# Interleaved exposures: what resist saturation does to the leakage limit

With leakage $\varepsilon$ per exposure and a required contrast $V_r$, the number $N$ of interleaved exposures is limited to

$$N_0=\frac{(1-\varepsilon)(1-V_r)}{2\varepsilon V_r}.$$

This limit assumes that the resist responds in proportion to its accumulated dose. A resist whose sites convert irreversibly and independently, at a rate proportional to the sites still available, breaks that assumption, and the limit drops. This page derives by how much.

## The model and its conventions

In the model two-colour resist, one colour converts reactive sites and the other suppresses conversion away from the chosen lines. The suppression is incomplete.

- Each exposure deposits an effective dose of 1 on its own lines and $\varepsilon$ everywhere else, with $0<\varepsilon<1$.
- The suppression resets fully between exposures, so effective doses add.
- The $N$ sets of lines do not overlap, and gaps remain between them.
- Contrast means $(C_\ell-C_g)/(C_\ell+C_g)$, where $C_\ell$ and $C_g$ are the converted fractions of sites on a line and in a gap. The required value satisfies $0<V_r<1$.

A line receives one full dose and $N-1$ leaked doses. A gap receives $N$ leaked doses:

$$D_\ell=1+(N-1)\varepsilon,\qquad D_g=N\varepsilon.$$

Their difference, $D_\ell-D_g=1-\varepsilon$, does not depend on $N$. Leakage adds the same background to lines and gaps with every further exposure.

## Where the assumption enters

Suppose that $C=sD$, with a constant $s$. The constant cancels from the contrast, which becomes a ratio of doses:

$$V=\frac{D_\ell-D_g}{D_\ell+D_g}=\frac{1-\varepsilon}{1+(2N-1)\varepsilon}.$$

Setting $V\ge V_r$ and solving for $N$ gives $N\le N_0$. The assumption therefore enters at one step: the replacement of converted fractions by doses.

For $\varepsilon=$ 0.01 and $V_r=$ 0.8, the formula gives $N_0=$ 12.4. Since $N$ is an integer, the linear model allows 12 exposures.

## Dropping the assumption

Now let every site convert irreversibly and independently, at a rate proportional to the sites still available:

$$\frac{dC}{dD}=s(1-C),\qquad C(0)=0,\qquad\text{so}\qquad C=1-e^{-sD}.$$

The dimensionless parameter $s>0$ measures how strongly one full dose depletes the resist. A single full dose converts the fraction $1-e^{-s}$. For small $sD$ the response reduces to $C\approx sD$, the linear case.

Define

$$u=e^{-sN\varepsilon},\qquad q=e^{-s(1-\varepsilon)}.$$

The unconverted fractions are then $u$ in a gap and $uq$ on a line, and the contrast is

$$V=\frac{u(1-q)}{2-u(1+q)}.$$

As $N$ grows, $u$ falls. The numerator then falls and the positive denominator rises, so the contrast decreases with $N$. The requirement $V\ge V_r$ becomes

$$u\ge\frac{2V_r}{1+V_r-(1-V_r)q}.$$

With the abbreviation $a=(1-V_r)/(2V_r)$, the right-hand side is $1/[1+a(1-q)]$. Taking logarithms gives the limit for a saturating resist:

$$N\le N_s=\frac{1}{s\varepsilon}\ln\left[1+a(1-q)\right].$$

## The first correction

For small $s$, expand $1-q$ to second order:

$$1-q=s(1-\varepsilon)-\tfrac12 s^2(1-\varepsilon)^2+O(s^3).$$

Inserting this in $\ln(1+x)=x-x^2/2+O(x^3)$ gives

$$\ln[1+a(1-q)]=a s(1-\varepsilon)-\tfrac12 a(1+a)s^2(1-\varepsilon)^2+O(s^3).$$

Division by $s\varepsilon$ turns the first term into $N_0=a(1-\varepsilon)/\varepsilon$. Because $1+a=(1+V_r)/(2V_r)$, the result is

$$\boxed{N_s=N_0\left[1-\frac{s(1-\varepsilon)(1+V_r)}{4V_r}+O(s^2)\right]}$$

The correction is negative because conversion per unit dose falls as sites are used up, so the ratio of line to gap conversion is smaller than the ratio of their doses.

The sign does not depend on the expansion. For every $s>0$,

$$\ln[1+a(1-q)]<a(1-q)<a s(1-\varepsilon),$$

and therefore $N_s<N_0$.

Leakage enters the relative correction through the factor $1-\varepsilon$. Reducing $\varepsilon$ raises $N_0$, but it does not remove the fractional loss caused by saturation.

## Size in the two-colour resist

Take an assumed saturation parameter $s=$ 0.3. One full dose then converts 25.9 percent of the sites. The first correction lowers the limit by 2.07 exposures, or 16.7 percent of $N_0$.

| Limit on $N$ | Before rounding | Allowed exposures |
|---|---:|---:|
| Linear response | 12.4 | 12 |
| With first correction | 10.3 | 10 |
| Full saturating model | 10.5 | 10 |

The first correction and the full expression round down to the same integer. The contrasts confirm the count:

| $N$ | Contrast, linear | Contrast, saturating |
|---:|---:|---:|
| 10 | 0.832 | 0.808 |
| 11 | 0.818 | 0.793 |
| 12 | 0.805 | 0.778 |

All three linear values meet the requirement. Of the saturating values, the first one does.

## What it takes to recover the linear count

The saturating limit $N_s$ decreases as $s$ increases. To see this, note that $1+a(1-q)$ is concave in $s$, and so is its logarithm. The logarithm is zero at $s=0$ and strictly concave, so its ratio to $s$ decreases.

The limit on $N$ before rounding is plotted against the saturation parameter $s$, with $\varepsilon=$ 0.01 and $V_r=$ 0.8 held fixed. The full limit $N_s$ starts at the linear value $N_0$ and falls steadily as $s$ grows. The first correction follows it at small $s$, then drops below it and overstates the loss.

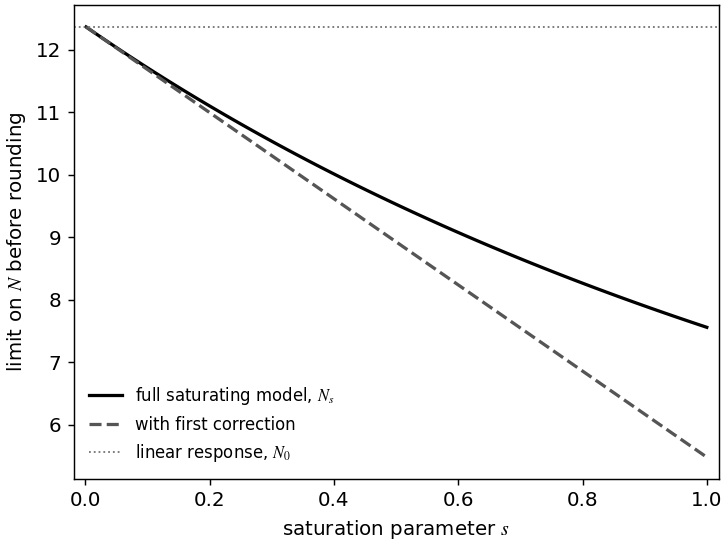

A lower dose per exposure therefore recovers exposures. Solving $N_s=$ 12 gives the largest permitted value, $s=$ 0.0557. After all 12 exposures at this value, a line has converted 5.99 percent of its sites. With $s=$ 0.3 and 10 exposures, it has converted 27.9 percent.

The model thus trades conversion for pitch division: the linear count is recovered by writing a weaker latent image. These numbers belong to the model with the assumed $s$. For another resist that meets the same premises, determine $s$ from the fraction converted by one full dose, $C_1$, through $s=-\ln(1-C_1)$, and insert it in $N_s$.